# Which dimerisation? Inferring the Zak phase of an SSH chain

## The model and the data

Take the Su–Schrieffer–Heeger (SSH) model of polyacetylene as a rigid, infinite chain of independent electrons with one orthonormal orbital per carbon atom. Cell $n$ holds site A at $na-d$ and site B at $na+d$, so the origin is the midpoint of a bond inside a cell. A hopping element $-v$ joins the two sites of a cell, and $-w$ joins B to the A of the next cell. On-site energies are zero, $v$ and $w$ are positive, and $v\neq w$. Exchanging $v$ and $w$ turns one dimerisation into the other.

With $q=ka$ and the Bloch sums $\sum_n e^{iqn}|n,\mathrm{A}\rangle$ and $\sum_n e^{iqn}|n,\mathrm{B}\rangle$, the Hamiltonian is

$$H(q)=-\begin{pmatrix}0&h^*\\ h&0\end{pmatrix},\qquad h(q)=v+we^{iq}.$$

The Bloch phases contain the cell index and no site positions, so $H(q+2\pi)=H(q)$. This is what we mean by the cell-periodic gauge. The bands are $\pm|h(q)|$. Let $u(q)$ be the normalised eigenvector of the lower band, and $\sigma_x,\sigma_z$ the Pauli matrices in the A, B basis.

Two chains, I and II, have the same site labels and share one spectrum. The values below are made for the exercise and rounded as data are. Their errors are independent and Gaussian, with the standard deviations shown.

| Quantity | Value | Standard deviation |
|---|---|---|
| Span $D$, from the bottom of the lower band to the top of the upper | 10.0 eV | 0.2 eV |
| Gap $G$ | 1.40 eV | 0.05 eV |
| $s$ of chain I | 0.79 | 0.02 |
| $s$ of chain II | 0.61 | 0.02 |

Here $s=\langle u|\sigma_x|u\rangle$ at $q=\pi/2$. It is the weight of that state on the even combination of A and B minus its weight on the odd one.

**Problem.** Find $v$, $w$ and the Zak phase of the lower band of each chain, with their uncertainties.

## Step 1. Read the spectrum

> **Predict.** Can the band energies tell you which bond is the stronger?

They cannot, because

$$|h|^2=v^2+w^2+2vw\cos q$$

is unchanged when $v$ and $w$ are exchanged. Its maximum at $q=0$ and minimum at $q=\pi$ give $D=2(v+w)$ and $G=2|v-w|$. The larger and smaller hoppings are therefore

$$t_>=\frac{D+G}{4},\qquad t_<=\frac{D-G}{4}.$$

The data give 2.85 eV and 2.15 eV for the model. Which of them is $v$ remains open.

## Step 2. Use inversion symmetry

Consider any smooth, periodic $H(q)$ with an isolated band, one that is non-degenerate at every $q$. Choose $u(q)$ smooth and periodic, and define

$$\mathcal A(q)=i\langle u|\partial_q u\rangle,\qquad \gamma=\int_{-\pi}^{\pi}\mathcal A\,dq .$$

Multiplying $u$ by a smooth periodic phase factor changes $\gamma$ by a multiple of $2\pi$, so the Zak phase $\gamma$ is defined modulo $2\pi$. Let inversion about the origin act as a constant unitary matrix $P$, with $P^2=1$ and $PH(q)P=H(-q)$.

> **Predict.** Inversion pairs $q$ with $-q$. Which points have no separate partner, and what is left of the integral?

The points are $q=0$ and $q=\pi$. Since the band is non-degenerate,

$$Pu(q)=e^{i\theta(q)}u(-q)$$

with a smooth real $\theta$. A constant unitary matrix leaves $\mathcal A$ unchanged, so computing the connection of both sides gives

$$\mathcal A(q)=-\theta'(q)-\mathcal A(-q).$$

Folding the integral onto half the zone yields

$$\gamma=\int_0^\pi\left[\mathcal A(q)+\mathcal A(-q)\right]dq=\theta(0)-\theta(\pi).$$

At both end points $u(-q)=u(q)$, so $e^{i\theta}$ is an eigenvalue of $P$ there: the parity $\xi=\pm1$. Labelling the parities by $k$, we obtain

$$\boxed{e^{i\gamma}=\xi(0)\,\xi(\pi/a)}$$

and hence $\gamma=0$ or $\pi$ modulo $2\pi$.

In the SSH chain inversion exchanges $|n,\mathrm A\rangle$ and $|-n,\mathrm B\rangle$, so $P=\sigma_x$. Writing $h=|h|e^{i\varphi}$, the lower eigenvector is

$$u=\frac{1}{\sqrt2}\begin{pmatrix}1\\ e^{i\varphi}\end{pmatrix},\qquad \langle u|\sigma_x|u\rangle=\cos\varphi .$$

From $h=v+w$ at the zone centre and $h=v-w$ at its edge, $\xi(0)=+1$ and $\xi(\pi/a)=\operatorname{sign}(v-w)$.

Including the site positions in the Bloch phases would add $(d/a)(|u_B|^2-|u_A|^2)$ to $\mathcal A$. The two weights are equal, so $\gamma$ does not depend on $d$.

## Step 3. Use chiral symmetry

The Hamiltonian also obeys $\sigma_zH\sigma_z=-H$, which for two bands means that it is off-diagonal. The eigenvector above holds for any smooth, periodic $h(q)$ without zeros. Define the winding number $W=[\varphi(\pi)-\varphi(-\pi)]/2\pi$, with $\varphi$ followed continuously.

> **Predict.** How much Zak phase does one turn of $h$ around zero contribute?

Half of the weight of $u$ carries the phase $\varphi$, so $\mathcal A=-\varphi'/2$ and $\gamma=-\pi W$. Since $W$ is an integer,

$$\boxed{\gamma=\pi W \pmod{2\pi}}$$

in the cell-periodic gauge. The SSH function $h$ runs anticlockwise round a circle of radius $w$ centred on $v$. Thus $W=0$ for $v>w$ and $W=1$ for $w>v$, in agreement with the parities.

## Step 4. Decide the dimerisation

> **Predict.** The datum $s$ belongs to $q=\pi/2$, where the state has no definite parity. Which value of $s$ separates the two phases?

At that point $h=v+iw$, so $\tan\varphi=w/v$ and $s=\cos\varphi$. In terms of the signed dimerisation $\eta=(w-v)/(w+v)$,

$$s=\frac{v}{\sqrt{v^2+w^2}}=\frac{1-\eta}{\sqrt{2(1+\eta^2)}},\qquad \eta=\tan\left(\arccos s-\frac{\pi}{4}\right).$$

The dividing value is $s=1/\sqrt2$. Above it $v>w$ and $\gamma=0$; below it $w>v$ and $\gamma=\pi$.

The data give $\eta$ = -0.126 for chain I and $\eta$ = 0.130 for chain II. Taking these signs together with the magnitudes of Step 1 solves the problem:

| Chain | $v$ (eV) | $w$ (eV) | $\xi(0)$ | $\xi(\pi/a)$ | $W$ | $\gamma$ |
|---|---|---|---|---|---|---|
| I | 2.85 | 2.15 | $+1$ | $+1$ | 0 | $0$ |
| II | 2.15 | 2.85 | $+1$ | $-1$ | 1 | $\pi$ |

## Step 5. Carry the errors through

Write $\Delta X$ for the standard deviation of $X$. To first order, independent errors in data $X_j$ give a function $f$ the variance $\sum_j(\partial f/\partial X_j)^2(\Delta X_j)^2$.

> **Predict.** Is the difference of the two hoppings known better or worse than either hopping?

Both hoppings are linear in $D$ and $G$. They have the same standard deviation $\Delta t$, and their covariance is $[(\Delta D)^2-(\Delta G)^2]/16$. With $\rho$ their correlation coefficient,

$$\Delta t=\frac{\sqrt{(\Delta D)^2+(\Delta G)^2}}{4},\qquad \rho=\frac{(\Delta D)^2-(\Delta G)^2}{(\Delta D)^2+(\Delta G)^2}.$$

Here $\Delta t$ = 0.052 eV and $\rho$ = 0.88. The error of $D$ cancels in $t_>-t_<=G/2$, whose standard deviation is 0.025 eV. For these data the difference is known better than either hopping.

The dimerisation can be checked by two independent routes. The spectrum gives

$$|\eta|=\frac GD,\qquad \Delta|\eta|=\frac GD\sqrt{\left(\frac{\Delta G}{G}\right)^2+\left(\frac{\Delta D}{D}\right)^2},$$

that is, 0.140 ± 0.006. Differentiating the formula of Step 4 gives instead

$$\Delta\eta=\frac{1+\eta^2}{\sqrt{1-s^2}}\,\Delta s,$$

which is 0.033 for chain I and 0.026 for chain II. For each chain, the magnitude of $\eta$ found from $s$ lies within one such standard deviation of the spectral value.

The two chains lie on opposite sides of the dividing value $s=1/\sqrt2$, which the falling curve $s(\eta)$ of Step 4 crosses at $v=w$. Each reading of $s$ is plotted at the spectral magnitude $|\eta|$ = 0.140, with the sign found in Step 4. Both points fall between the outer curves, which are shifted from the model by $\pm\Delta s$, with $\Delta s$ = 0.02.

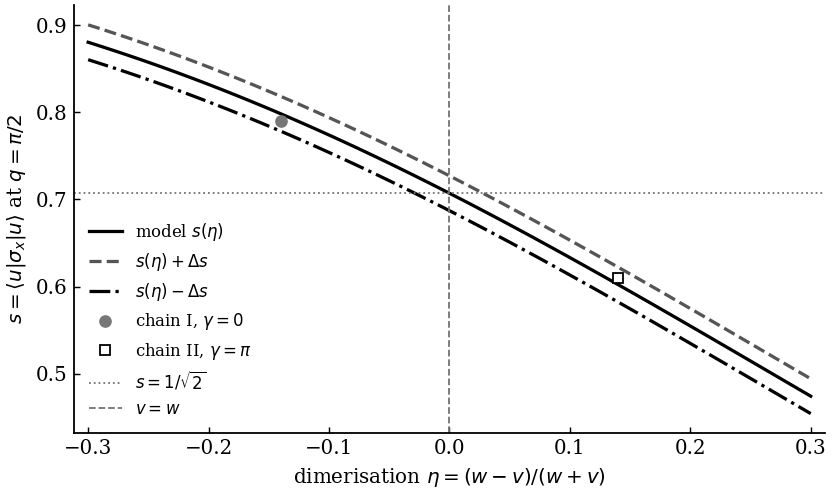

> **Predict.** What error bar belongs on $\gamma$?

The inferred $\gamma$ is a step function of $s$, with zero derivative on both sides of $1/\sqrt2$. An error either leaves it unchanged or shifts it by $\pi$, so its uncertainty is a probability of wrong assignment. If the true value is $s_*$, a reading crosses the threshold with the one-sided Gaussian probability

$$p=\int_z^\infty\frac{e^{-x^2/2}}{\sqrt{2\pi}}\,dx=\frac12\operatorname{erfc}\frac{z}{\sqrt2},\qquad z=\frac{|s_*-1/\sqrt2|}{\Delta s}.$$

Taking the hoppings inferred in Step 4 as the true ones gives:

| Chain | $s_*$ | $z$ | $p$ |
|---|---|---|---|
| I | 0.798 | 4.6 | 3 × 10⁻⁶ |
| II | 0.602 | 5.2 | 8 × 10⁻⁸ |

## Step 6. Move the origin

> **Predict.** The midpoint of a $w$ bond is an inversion centre too. What happens to the two Zak phases if it becomes the origin?

Inversion about $a/2$ is inversion about $0$ followed by a translation by $a$. The translation multiplies a Bloch state by $+1$ at $k=0$ and by $-1$ at $k=\pi/a$. The parity product therefore changes sign, and $\gamma$ shifts by $\pi$. Equivalently, centring the cell on that bond, with its left site called A and its right site B, exchanges $v$ and $w$ in $h$ and turns $W$ into $1-W$.

About the new origin, chain I has $\gamma=\pi$ and chain II has $\gamma=0$. For either common choice of origin, the two dimerisations differ in Zak phase by $\pi$ modulo $2\pi$.